# Appendix: The third-order logarithmic term of the Fock expansion

## A.1 Premises and conventions

Two electrons move in the field of a fixed point nucleus of charge $Z>0$. Hartree atomic units are used. The electron positions are $\mathbf r_1$ and $\mathbf r_2$, their separation is $r_{12}$, and $x$ is the cosine of the angle between them. Define

$$
\Delta=\nabla_1^2+\nabla_2^2,\qquad \rho^2=r_1^2+r_2^2,\qquad \Lambda=\ln\rho^2,\qquad
Q=\mathbf r_1\cdot\mathbf r_2=r_1r_2x=\tfrac12(\rho^2-r_{12}^2).
$$

The nonrelativistic Schrödinger equation at energy $E$ is

$$
\Delta\Psi=2(V-E)\Psi,\qquad V=-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac1{r_{12}}. \tag{A1}
$$

The derivation rests on three premises.

1. **State.** $\Psi$ is the spatial part of a singlet S state of even parity: a real function of $r_1$, $r_2$ and $r_{12}$, symmetric under exchange of the electrons. It is nonzero at the three-particle coalescence $\rho=0$ and is normalised to 1 there.

2. **Form.** Near $\rho=0$ it has the Fock expansion
$$
\Psi=\sum_{k\ge0}\sum_{p\ge0}\Lambda^p f_{k,p}, \tag{A2}
$$
with finitely many $p$ at each order $k$. Each $f_{k,p}$ is homogeneous of degree $k$ in the six coordinates and has the symmetry of $\Psi$; coefficients with a negative index are zero. The series satisfies (A1) order by order, and its convergence is not used.

3. **Regularity.** On the unit sphere $\rho=1$, each $f_{k,p}$ is square integrable together with its first and second derivatives. This admits the functions $r_1$, $r_2$ and $r_{12}$ and excludes their reciprocals. By Hardy's inequality, $Vf_{k,p}$ is then square integrable on the sphere.

The aim is the term $\Lambda f_{3,1}$.

## A.2 The recursion

Let $\mathbf R=(\mathbf r_1,\mathbf r_2)$ and let $\nabla$ be the six-dimensional gradient. Then $\nabla\Lambda=2\mathbf R/\rho^2$, so that $|\nabla\Lambda|^2=4/\rho^2$ and $\Delta\Lambda=8/\rho^2$. For $f$ homogeneous of degree $k$, Euler's theorem gives $\mathbf R\cdot\nabla f=kf$. The product rule therefore yields

$$
\Delta(\Lambda^pf)=\Lambda^p\Delta f+4p(k+2)\Lambda^{p-1}\frac{f}{\rho^2}+4p(p-1)\Lambda^{p-2}\frac{f}{\rho^2}. \tag{A3}
$$

Insert (A2) into (A1). The potential is homogeneous of degree $-1$, and the functions $\rho^{k-2}\Lambda^p$ are linearly independent. Equating their coefficients gives

$$
\Delta f_{k,p}=2Vf_{k-1,p}-2Ef_{k-2,p}
-\frac{4(p+1)}{\rho^2}\Big[(k+2)f_{k,p+1}+(p+2)f_{k,p+2}\Big]. \tag{A4}
$$

At each order these Poisson equations are solved from the highest power of $\Lambda$ downward.

## A.3 The highest logarithm at each order

On the unit sphere, $\Delta$ acts on a function of degree $k$ as $k(k+4)-\hat K$, where $\hat K$ is minus the Laplace–Beltrami operator. On the functions of premise 3, $\hat K$ is self-adjoint and has the discrete spectrum $n(n+4)$, $n=0,1,2,\dots$ Its eigenfunctions are the homogeneous harmonic polynomials of degree $n$.

Functions of $r_1$, $r_2$ and $r_{12}$ are even under $\mathbf R\to-\mathbf R$, whereas a homogeneous polynomial of odd degree is odd. Within the symmetry class of $\Psi$, the Fredholm alternative thus gives two rules for the equation $\Delta f=g$ with $f$ of degree $k$.

- **Odd $k$.** The homogeneous equation has no nonzero solution. Each square-integrable source gives a unique $f$.
- **Even $k$.** A solution exists if and only if $g$ is orthogonal on the sphere to the harmonic polynomials of degree $k$. It is determined up to the addition of such a polynomial.

These rules imply $f_{k,p}=0$ for $p>k/2$, by induction on $k$. Suppose that the statement holds at all lower orders, which is trivially so for $k=0$. The first two terms on the right of (A4) then vanish for $p>(k-1)/2$. Let $q$ be the largest $p$ with $f_{k,p}\neq0$. If $q>(k-1)/2$, equation (A4) at $p=q$ reads $\Delta f_{k,q}=0$.

For odd $k$ this forces $f_{k,q}=0$, a contradiction, so $q\le(k-1)/2$. For even $k=2j$ it makes $f_{k,q}$ a harmonic polynomial. If $q$ exceeded $j$, the equation at $p=q-1$ would be

$$
\Delta f_{k,q-1}=-4q(k+2)\frac{f_{k,q}}{\rho^2}.
$$

Solvability would require $f_{k,q}$ to be orthogonal to itself, again a contradiction. Hence $q\le j$, and the induction is complete. The coefficients of the highest admissible logarithms obey

$$
\Delta f_{2j,j}=0,\qquad \Delta f_{2j+1,j}=2Vf_{2j,j}. \tag{A5}
$$

At even order that coefficient is a harmonic polynomial, and it determines the highest logarithm of the next order uniquely. In particular, $f_{3,1}$ follows from $f_{2,1}$.

## A.4 The orders up to two

At order zero, (A5) and the normalisation give $f_{0,0}=1$. At order one, $\Delta f_{1,0}=2Vf_{0,0}$. The radial Laplacian in three dimensions gives

$$
\Delta r_i=\frac{2}{r_i},\qquad \Delta r_{12}^{\,n}=2n(n+1)\,r_{12}^{\,n-2}\quad(n\ge1), \tag{A6}
$$

where both electrons contribute equally to the second formula. The unique solution is

$$
f_{1,0}=-Z(r_1+r_2)+\tfrac12r_{12}. \tag{A7}
$$

A quadratic polynomial with the symmetry of $\Psi$ is a combination of $\rho^2$ and $Q$. Since $\Delta\rho^2=12$ and $\Delta Q=0$, the harmonic ones are the multiples of $Q$. Thus $f_{2,1}=cQ$ with a constant $c$. Equation (A4) at $k=2$, $p=0$ becomes

$$
\Delta f_{2,0}=2Vf_{1,0}-2E-\frac{16\,cQ}{\rho^2}.
$$

Let $\langle\cdot\rangle$ denote the average over the unit sphere. The right side must be orthogonal to $Q$, and $\langle Q\rangle=0$ because $Q$ is odd in $x$. Therefore

$$
16\,c\,\langle Q^2\rangle=2\langle QVf_{1,0}\rangle. \tag{A8}
$$

**The measure.** The volume element is proportional to $r_1^2r_2^2\,dr_1\,dr_2\,dx$. On the unit sphere put $r_1=s=\sin\theta$ and $r_2=t=\cos\theta$. For an exchange-symmetric function $\varphi$ it suffices to integrate over $r_1\le r_2$:

$$
\langle\varphi\rangle=\frac{32}{\pi}\int_0^{\pi/4}s^2t^2\,\overline{\varphi}\,d\theta,\qquad
\overline{\varphi}=\frac12\int_{-1}^{1}\varphi\,dx. \tag{A9}
$$

The prefactor makes $\langle1\rangle=1$. With $\overline{x^2}=1/3$ and $\int_0^{\pi/4}s^4t^4\,d\theta=3\pi/512$, one finds $\langle Q^2\rangle=1/16$. Equation (A8) reduces to $c=2\langle QVf_{1,0}\rangle$.

**The average over $x$.** Substituting $x=(\rho^2-r_{12}^2)/(2r_1r_2)$ gives, for $r_1\le r_2$,

$$
\overline{\varphi}=\frac1{2r_1r_2}\int_{r_2-r_1}^{r_2+r_1}\varphi\,r_{12}\,dr_{12}.
$$

The three averages needed in this appendix then have polynomial integrands, with the results

$$
\overline{x/r_{12}}=\frac{r_1}{3r_2^2},\qquad
\overline{x\,r_{12}}=-\frac{r_1}{3}+\frac{r_1^3}{15r_2^2},\qquad
\overline{x^2r_{12}}=\frac{r_2}{3}+\frac{r_1^2}{15r_2}+\frac{2r_1^4}{105r_2^3}. \tag{A10}
$$

Multiplying (A7) by $V$ gives

$$
Vf_{1,0}=\frac{Z^2(r_1+r_2)^2}{r_1r_2}+\frac12-Z(r_1+r_2)\left(\frac{r_{12}}{2r_1r_2}+\frac1{r_{12}}\right).
$$

The first two terms do not depend on $x$ and drop out of the average with $Q$. By (A10), the remainder gives

$$
\overline{QVf_{1,0}}=-Z(s+t)\left(\tfrac12\,\overline{x\,r_{12}}+st\,\overline{x/r_{12}}\right)
=-\frac{Z\,s\,(s+t)(s^2+10st-5t^2)}{30\,t^2}.
$$

**The integral over $\theta$.** Inserting this into (A9) and multiplying out,

$$
c=-\frac{32Z}{15\pi}\int_0^{\pi/4}\left(s^6+11s^5t+5s^4t^2-5s^3t^3\right)d\theta .
$$

The integrals of $s^6$, $s^5t$, $s^4t^2$ and $s^3t^3$ over this interval are, in that order,

$$
\frac{5\pi}{64}-\frac{11}{48},\qquad \frac1{48},\qquad \frac{\pi}{64}-\frac1{48},\qquad \frac1{24}.
$$

Their weighted sum is $5(\pi-2)/32$, so that

$$
f_{2,1}=cQ,\qquad c=-\frac{Z(\pi-2)}{3\pi}. \tag{A11}
$$

## A.5 The third order

Write $f_{3,1}=cX$. Equation (A5) with $j=1$ becomes

$$
\Delta X=2VQ=-\frac{2ZQ}{r_1}-\frac{2ZQ}{r_2}+\frac{2Q}{r_{12}}. \tag{A12}
$$

The three source terms can be treated separately. Since $\Delta Q=0$, $\nabla_1Q=\mathbf r_2$ and $\nabla_2Q=\mathbf r_1$, any function $\varphi$ satisfies

$$
\Delta(\varphi Q)=Q\,\Delta\varphi+2\,\mathbf r_2\cdot\nabla_1\varphi+2\,\mathbf r_1\cdot\nabla_2\varphi .
$$

For $\varphi=r_1$ the first two terms are each $2Q/r_1$ and the third vanishes. The case $\varphi=r_2$ follows by exchange. For $\varphi=r_{12}$ one has $\nabla_1r_{12}=-\nabla_2r_{12}=(\mathbf r_1-\mathbf r_2)/r_{12}$, so the two gradient terms add up to $-2r_{12}$. Together with (A6),

$$
\Delta(r_iQ)=\frac{4Q}{r_i},\qquad
\Delta(r_{12}Q)=\frac{4Q}{r_{12}}-2r_{12},\qquad
\Delta r_{12}^3=24\,r_{12}. \tag{A13}
$$

The function $-\tfrac Z2(r_1+r_2)Q$ therefore produces both nuclear terms of (A12). The function $\tfrac12r_{12}Q$ produces the repulsion term together with a surplus $-r_{12}$, which $r_{12}^3/24$ cancels. Hence

$$
X=-\frac Z2(r_1+r_2)Q+\frac12r_{12}Q+\frac{r_{12}^3}{24}. \tag{A14}
$$

This function is homogeneous of degree three, has the symmetry of $\Psi$ and satisfies premise 3. By the rule for odd $k$ it is the unique solution. Under premises 1 to 3, the third-order logarithmic term is thus

$$
\boxed{\;\Lambda f_{3,1}=-\frac{Z(\pi-2)}{3\pi}\,\ln\rho^2\left[-\frac Z2(r_1+r_2)\,\mathbf r_1\cdot\mathbf r_2+\frac12\,r_{12}\,\mathbf r_1\cdot\mathbf r_2+\frac{r_{12}^3}{24}\right]\;} \tag{A15}
$$

The energy dropped out of (A8), and neither $E$ nor $f_{2,0}$ appears in (A12). At given $Z$, the term (A15) is therefore the same for all states that satisfy the premises.

## A.6 The p-wave nuclear cusp

Define the p-wave component of a function as $[\varphi]_1=3\,\overline{x\varphi}$, the coefficient of $P_1(x)=x$ in its Legendre series. One further premise is needed for this section. As $r_1\to0$ at fixed $r_2>0$, $\Psi$ differs from its value at $r_1=0$ by $O(r_1)$, uniformly in $x$. The p-wave components of $\Psi$ and of the $f_{k,p}$ have expansions in positive integer powers of $r_1$ that may be differentiated term by term.

**The condition.** In the p-wave component each electron has angular momentum 1, so the projection of (A1) is

$$
\sum_{i=1}^2\left(\partial_{r_i}^2+\frac2{r_i}\partial_{r_i}-\frac2{r_i^2}\right)[\Psi]_1
=-2\left(\frac Z{r_1}+\frac Z{r_2}+E\right)[\Psi]_1+2\left[\frac{\Psi}{r_{12}}\right]_1 .
$$

Insert $[\Psi]_1=A(r_2)\,r_1+B(r_2)\,r_1^2+O(r_1^3)$ and collect the terms of order $r_1^0$. The operator of electron 1 annihilates $r_1$ and turns $r_1^2$ into 4, while that of electron 2 leaves terms of order $r_1$. The last term on the right is also $O(r_1)$, because $\Psi/r_{12}$ is independent of $x$ at $r_1=0$. What remains is $4B=-2ZA$, or

$$
B/A=-Z/2 \tag{A16}
$$

wherever $A\ne0$.

By homogeneity, the Fock coefficients have the expansions

$$
[f_{k,p}]_1=a_{k,p}\,r_1r_2^{k-1}+b_{k,p}\,r_1^2r_2^{k-2}+O(r_1^3).
$$

The factor $\Lambda=\ln r_2^2+O(r_1^2)$ does not depend on $x$, and its $r_1$ dependence first affects the p wave at order $r_1^3$. Equating the coefficients of $r_2^{k-2}(\ln r_2^2)^p$ in $4B=-2ZA$ gives

$$
b_{k,p}=-\frac Z2\,a_{k-1,p}. \tag{A17}
$$

The cusp condition thus holds for each power of the logarithm separately, and it links consecutive orders.

**The check.** From $[Q]_1=r_1r_2$ it follows that $a_{2,1}=c$. To project $X$, use $r_{12}^3=(\rho^2-2Q)r_{12}$ in (A14):

$$
[X]_1=-\frac Z2(r_1+r_2)r_1r_2+\frac54\,r_1r_2\,\overline{x^2r_{12}}+\frac{\rho^2}{8}\,\overline{x\,r_{12}} .
$$

With (A10), for $r_1\le r_2$,

$$
[X]_1=\left(\frac38-\frac Z2\right)r_1r_2^2-\frac Z2\,r_1^2r_2+\frac{r_1^3}{20}+\frac{9\,r_1^5}{280\,r_2^2}. \tag{A18}
$$

Hence $b_{3,1}=-Zc/2=-(Z/2)\,a_{2,1}$, as (A17) requires. Equation (A18) also gives $a_{3,1}=c\,(3/8-Z/2)$, from which (A17) fixes the fourth-order coefficient $b_{4,1}=cZ(4Z-3)/16$.

**The truncated sector.** Through third order, the logarithmic part of $\Psi$ is $c\Lambda(Q+X)$. Its reduced p wave is

$$
w(r_1,r_2)=\frac{[Q+X]_1}{r_1r_2}
=1+\left(\frac38-\frac Z2\right)r_2-\frac Z2r_1+\frac{r_1^2}{20r_2}+\frac{9r_1^4}{280r_2^3}. \tag{A19}
$$

For $r_2<1$ small enough that $w(0,r_2)>0$, its cusp ratio is

$$
\gamma(r_2)=\left.\frac{\partial\ln w}{\partial r_1}\right|_{r_1=0}=\frac{-Z/2}{1+(3/8-Z/2)\,r_2}. \tag{A20}
$$

This tends to $-Z/2$ as $r_2\to0$. The departure at finite $r_2$ comes from the truncation: the denominator contains $a_{3,1}$, while the numerator lacks its partner $b_{4,1}$. Adding $b_{4,1}r_2/c$ to the numerator restores $-Z/2$.

## A.7 Numerical illustration: Li⁺

For $Z$ = 3, equation (A11) gives $c$ = -0.363380. A two-dimensional quadrature of $2\langle QVf_{1,0}\rangle$, which does not use (A10), gives -0.363380. The coefficient of $r_1^2r_2\Lambda$ in the p wave is $b_{3,1}$ = 0.545070.

To test the cusp without the closed form (A18), $w$ is evaluated by quadrature over $x$ directly from (A14). The points are $r_1=\delta$ and $r_1=2\delta$, with $\delta=\varepsilon r_2$ and $\varepsilon$ = 0.001. The straight line through the two values has slope $D$ and intercept $G$:

$$
D=\frac{w(2\delta,r_2)-w(\delta,r_2)}{\delta},\qquad G=2w(\delta,r_2)-w(2\delta,r_2).
$$

The quotient $D/G$ estimates the cusp ratio.

| $r_2$ (bohr) | $D/G$ by quadrature (bohr⁻¹) | $\gamma$ from (A20) (bohr⁻¹) |
|---|---|---|
| 0.1 | -1.68997 | -1.69014 |
| 0.01 | -1.51692 | -1.51707 |
| 0.001 | -1.50154 | -1.50169 |

The finite step accounts for the difference between the two columns, since (A19) gives

$$
D=-\frac Z2+\frac{3\varepsilon}{20}+\frac{27\varepsilon^3}{56},\qquad
G=1+\left(\frac38-\frac Z2-\frac{\varepsilon^2}{10}-\frac{9\varepsilon^4}{20}\right)r_2 .
$$

Thus $G/D$ is linear in $r_2$ and equals $1/D$ at $r_2=0$. Extrapolating the reciprocals of the last two quadrature values linearly to $r_2=0$, and inverting, gives -1.49985 bohr⁻¹. Subtracting the step term $3\varepsilon/20+27\varepsilon^3/56$ = 0.00015 leaves -1.50000 bohr⁻¹, which is the p-wave nuclear cusp $-Z/2$ of Li⁺ in the logarithmic sector.

The limit $r_2\to0$ of the cusp ratio is shown in the figure for $Z$ = 3, with $\gamma(r_2)$ from (A20) as a curve and the three quadrature values $D/G$ at $\varepsilon$ = 0.001 as points. The points follow the curve, which levels off at $-Z/2$ = −1.5 bohr⁻¹ for small $r_2$. At larger $r_2$ it falls below this value, because the sector truncated at third order contains $a_{3,1}$ but lacks its partner $b_{4,1}$.

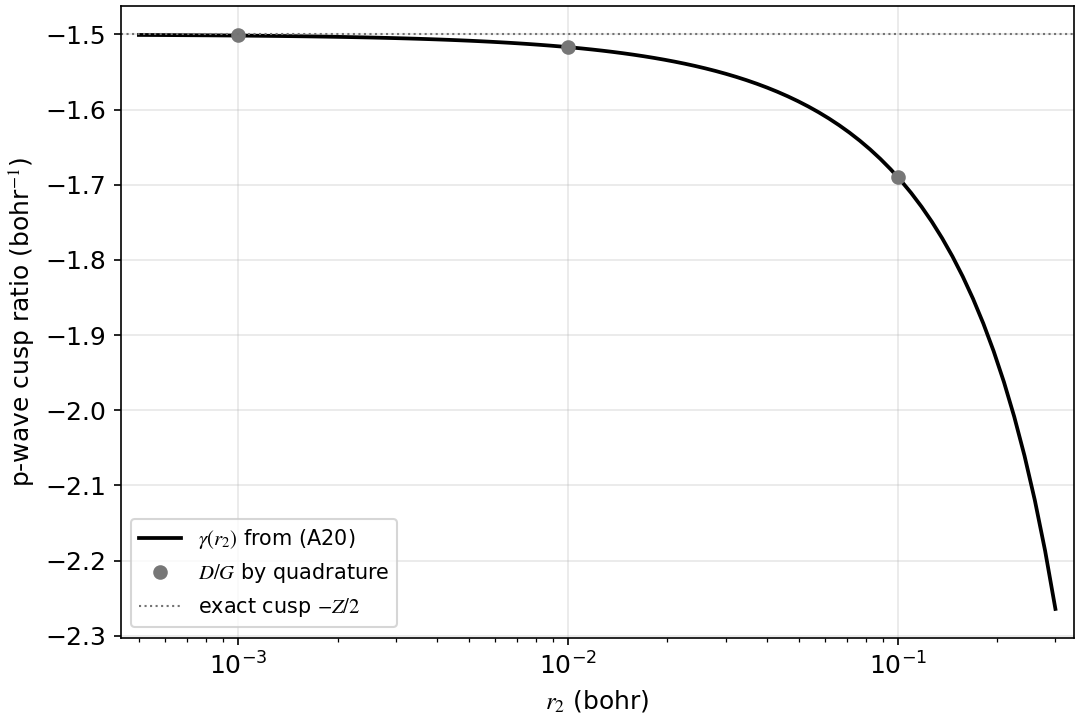

